Diffusive high-energy tail in a uniform field: the mean free path from tail ratios

1. Model and tail law

Electrons in GaAs above the intervalley threshold are described by a model with four premises.

(a) The electrons form a non-degenerate gas in equivalent, isotropic, parabolic upper valleys; the Γ valley is left out. The kinetic energy ε is counted from the bottom of these valleys. Momentum p and speed v obey pv = 2ε, and the density of states N is proportional to √ε, so that Nv ∝ ε.

(b) A uniform, constant field exerts a force of magnitude qE, where q is the elementary charge. The occupation f(ε, μ) is stationary and independent of position. Here μ is the cosine of the angle between momentum and force, and f₀(ε) is the average of f over directions.

(c) Collisions occur at the rate v/λ, with a constant mean free path λ. Each collision randomises the direction and, for ε > ħω, emits one phonon of energy ħω; below ħω it is elastic. There is no phonon absorption, no impact ionisation and no source or sink of electrons.

(d) With a = qEλ, the energy gained over one free path along the force, both δ = ħω/a and η = a/ε are small: ħω ≪ qEλ ≪ ε.

Tail law. To leading order in δ and η,

f₀(ε) ∝ exp(−ε/Θ), Θ = (qEλ)²/(3ħω). (1)

Through second order the logarithmic slope is

−d ln f₀/dε = (1 + ξ)/Θ, ξ = −(39/10)δ² + (13/10)δη + η²/15. (2)

2. The inverse problem

Data. A probe gives signals proportional to f₀ at the energies ε₁ = 0.8 eV and ε₂ = 1.3 eV, which are separated by Δε = ε₂ − ε₁. Their ratio is

R = G f₀(ε₁)/f₀(ε₂).

The unknown factor G contains the density of states and the sensitivity of the probe at the two energies, and does not depend on the field. The following n = 6 readings are made for the exercise and rounded.

E (kV/cm)    R
400    4.74
450    3.95
500    3.55
550    3.19
600    3.02
650    2.80

Each R has an independent relative standard error σ = 1 %, rounding included. The fields share one calibration factor, with relative standard uncertainty u(E) = 2 %, and have no other error. The separation Δε has the relative standard uncertainty u(Δε) = 2 %.

The loss per collision is assumed to equal the quantum of the LO phonon of GaAs, whose wavenumber is 293 cm⁻¹ (compiled value, Han 2011). Thus ħω = 36.3 meV. This choice is given an assumed relative standard uncertainty u(ħω) = 10 %. The mean free path that follows from it is a parameter of the model.

Required are λ, G and their uncertainties.

Solution. Take the third field, E₀ = 500 kV/cm, as reference, and put xᵢ = (E₀/Eᵢ)² and yᵢ = ln Rᵢ. Sums run over the readings, x̄ and ȳ are the means, and S = Σ(xᵢ − x̄)². The tail law (1) makes y a straight line in x,

y = A + Bx, A = ln G, B = 3ħωΔε/(qE₀λ)². (3)

The least-squares estimates are

B = Σ(xᵢ − x̄)yᵢ/S, A = ȳ − Bx̄, λ = √(3ħωΔε/B)/(qE₀). (4)

To first order in the errors, the standard errors of B and A and the relative uncertainty of λ are

σ(B) = σ/√S, σ(A) = σ√(1/n + x̄²/S), (5)

u(λ)² = [σ(B)/(2B)]² + u(E)² + [u(Δε)/2]² + [u(ħω)/2]². (6)

The readings give

λ = (6.40 ± 0.36) nm, G = 2.07 ± 0.03.

Including the second-order terms (2) moves these estimates to λ = 6.21 nm and G = 2.00.

3. Proof of the tail law

The field term of the Boltzmann equation is qE times the derivative of f with respect to the momentum component along the force. In the variables ε and μ it reads

qE[vμ ∂f/∂ε + ((1 − μ²)/p) ∂f/∂μ].

For ε > ħω, collisions remove electrons from a state at the rate (v/λ)f. They supply electrons isotropically from the energy ε + ħω. The number that leave that energy per unit time and energy is Nvf₀/λ, evaluated at ε + ħω, and division by N(ε) gives the gain per state. Multiplying the equation by λ/v and using pv = 2ε and Nv ∝ ε gives

a[μ ∂f/∂ε + ((1 − μ²)/(2ε)) ∂f/∂μ] = −f + (1 + ħω/ε) f₀(ε + ħω). (7)

Expand f = f₀ + f₁P₁(μ) + f₂P₂(μ) + … in Legendre polynomials, and let a prime denote d/dε. The projections of (7) on P₀, P₁ and P₂ are

(a/3)(f₁′ + f₁/ε) = −f₀ + (1 + ħω/ε) f₀(ε + ħω), (8)

f₁ = −a[f₀′ + (2/5)(f₂′ + 3f₂/(2ε))], (9)

f₂ = −a[(2/3)(f₁′ − f₁/(2ε)) + (3/7)(f₃′ + 2f₃/ε)]. (10)

After multiplication by ε, equation (8) states that the quantity

(a/3)εf₁ − ∫ t f₀(t) dt,

with t running from ε to ε + ħω, has zero derivative. Up to a constant factor, its first term is the flux of electrons carried upward through the energy ε by the field, and its second term is the flux carried downward by emission. Without sources or sinks the net flux is zero, so

(a/3)εf₁ = ∫ t f₀(t) dt, t from ε to ε + ħω. (11)

Seek a solution on which the operations a d/dε and a/ε are of first order in δ and η. Each component fₗ with l ≥ 1 results from these operations on its two neighbours, so fₗ/f₀ is of order l. At leading order f₂ therefore drops out of (9), which is the two-term approximation:

f₁ = −a f₀′.

Across the interval ħω = δa the integrand of (11) changes by a relative amount of second order. The integral is then ħωεf₀ at leading order, and

f₁ = 3δ f₀.

Equating the two expressions gives f₀′/f₀ = −3δ/a = −3ħω/a², which integrates to (1). Since a f₀′/f₀ = −3δ is of first order, the solution has the ordering that was sought.

At this order the net upward flux is −N[D f₀′ + (ħωv/λ)f₀], with D = a²v/(3λ). The electrons thus diffuse in energy with the coefficient D and drift downward at the rate ħωv/λ. The scale Θ is the ratio of the two; the speed, and with it the effective mass, cancels.

4. Proof of the second-order slope

Insert f₁ = 3δf₀ and (1) into (10). The term in f₃ is of fourth order, and the rest gives

f₂ = (6δ² + δη)f₀.

Because a dη/dε = −η², the combination needed in (9) is

a(f₂′ + 3f₂/(2ε)) = (−18δ³ + 6δ²η + δη²/2)f₀.

Carried one order further in ħω, the integral in (11) is ħωεf₀[1 + ħω/(2ε) − ħω/(2Θ)]. With ħω/ε = δη and ħω/Θ = 3δ² this yields

f₁ = 3δ[1 + δη/2 − 3δ²/2]f₀.

Equation (9) now becomes

−a f₀′/f₀ = 3δ[1 + δη/2 − 3δ²/2] + (2/5)(−18δ³ + 6δ²η + δη²/2).

Taking out the factor 3δ leaves −3/2 − 12/5 = −39/10 as the coefficient of δ², 1/2 + 4/5 = 13/10 as that of δη, and 1/15 as that of η². This is (2).

5. Proof of the inversion and of the error formulas

The normalisation of f₀ depends on the field but cancels in R. By (1), ln R = ln G + Δε/Θ, and Δε/Θ = Bx with B as in (3). A relative error σ in R is, to first order, an absolute error σ in y, so all points have equal weight. Setting the derivatives of Σ(yᵢ − A − Bxᵢ)² with respect to A and B to zero gives the first two formulas of (4). Solving (3) for λ gives the third.

The transformed readings and their residuals rᵢ = yᵢ − A − Bxᵢ are:

E (kV/cm)    x    y    r
400    1.5625    1.5560    0.0005
450    1.2346    1.3737    -0.0075
500    1.0000    1.2669    0.0103
550    0.8264    1.1600    -0.0044
600    0.6944    1.1053    0.0110
650    0.5917    1.0296    -0.0100

Here x̄ = 0.9849, ȳ = 1.2486 and S = 0.6602, which lead to B = 0.5314 and A = 0.7252. At the reference field Θ = Δε/B = 0.941 eV. The sum χ² = Σrᵢ²/σ² is 4.1, against an expectation of n − 2 = 4 for a straight line with the stated errors.

The fit (4) of the line (3) to the transformed readings is shown as y = ln R against x = (E₀/E)², with E₀ = 500 kV/cm and the probe energies fixed at ε₁ = 0.8 eV and ε₂ = 1.3 eV. The six points run from 650 kV/cm on the left to 400 kV/cm on the right and follow the straight line that the tail law (1) predicts, with a scatter that matches the error of 1 % in R. The slope B = 0.5314 fixes λ for the assumed ħω, and the intercept A = 0.7252 at x = 0, outside the plotted range, fixes G.

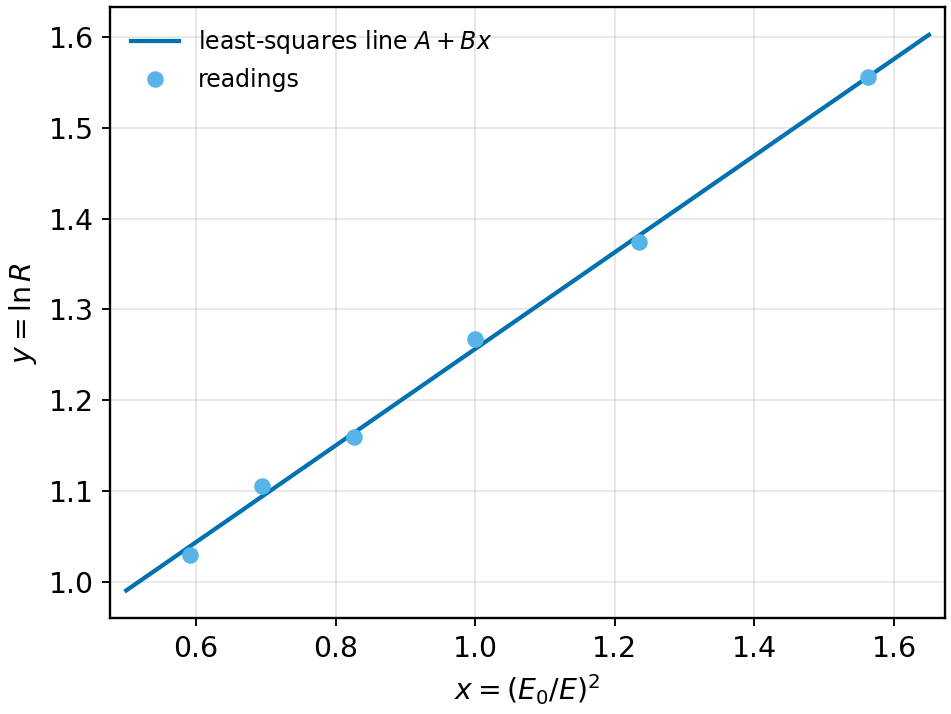

The estimate B is a linear combination of independent readings with the weights (xᵢ − x̄)/S. Its variance is σ² times the sum of the squared weights, that is σ²/S. The weights sum to zero, so B is uncorrelated with ȳ, whose variance is σ²/n. The variance of A = ȳ − Bx̄ is therefore σ²/n + x̄²σ²/S. This proves (5), with the values σ(B) = 0.0123 and σ(A) = 0.0128. Since G = exp A, the relative error of G is σ(A).

A common calibration factor multiplies E₀ and all Eᵢ alike. It leaves the xᵢ, the fitted line and the residuals unchanged, and enters λ through E₀. The logarithmic differential of (4) is

d ln λ = −(1/2) d ln B − d ln E₀ + (1/2) d ln Δε + (1/2) d ln ħω. (12)

The four errors are taken as independent, so their variances add, which proves (6). Their contributions to u(λ) are:

Scatter of the readings: 1.2 %
Field calibration: 2.0 %
Energy separation: 1.0 %
Loss per collision: 5.0 %
Sum in quadrature: 5.6 %

The assumed loss contributes most. Repeating the readings reduces the first entry and leaves the other three unchanged.

The substitution λ → κλ, ħω → κ²ħω leaves Θ unchanged at every field, for any κ > 0. Data described by (1) therefore fix the combination

λ²/ħω = 3Δε/(q²E₀²B) = 1130 nm²/eV

and cannot separate its two factors. The relative uncertainty of this combination is √([σ(B)/B]² + 4u(E)² + u(Δε)²) = 5.0 %, which does not involve u(ħω).

6. Effect of the second-order terms on the estimates

With the fitted λ, δ falls from 0.142 at the lowest field to 0.0873 at the highest, and η reaches 0.52 at the highest field and the lower energy. Written as −(39/10)(ħω/a)² + (13/10)ħω/ε + a²/(15ε²), the correction ξ rises with the field and falls with the energy. Its extremes over the data thus lie at two corners of the range, and they are -4.0 % and 4.7 %.

Integrating (2) from ε₁ to ε₂, with 1/Θ = Bx/Δε and δ² = ħωBx/(3Δε), adds to the line (3) the term

ψ(x) = Cx² + (13/10)(ħω/Δε)B x ln(ε₂/ε₁) + (ħω/5)(1/ε₁ − 1/ε₂),

C = −(13/10)ħωB²/Δε. (13)

As ψ is already a correction, it is evaluated with the fitted B. The estimates (4) are linear in the yᵢ, so the fitted slope and intercept contain the parts

ΔB = Σ(xᵢ − x̄)ψ(xᵢ)/S = -0.0330,

ΔA = Σψ(xᵢ)/n − x̄ΔB = 0.0312.

These parts are to be subtracted. By (12) this changes λ by the fraction ΔB/(2B) = -3.1 %, to 6.21 nm, and it multiplies G by exp(−ΔA), giving 2.00. The shift of λ is larger in magnitude than the contribution of the scatter and smaller than the total uncertainty (6).

The curvature C depends on ħω at fixed B, so a fit with a term in x² could in principle separate ħω from λ. Let zᵢ be the residuals of xᵢ² about its own least-squares line in xᵢ. They are orthogonal to both 1 and xᵢ, so the fitted coefficient of x² is Σzᵢyᵢ/Σzᵢ², with the standard error σ/√(Σzᵢ²) = 0.044. This exceeds the magnitude of the value C = −0.027 given by (13). The present readings therefore do not determine ħω. Fixing C to 10 % at the same six fields would require a relative error of 0.061 % in each reading.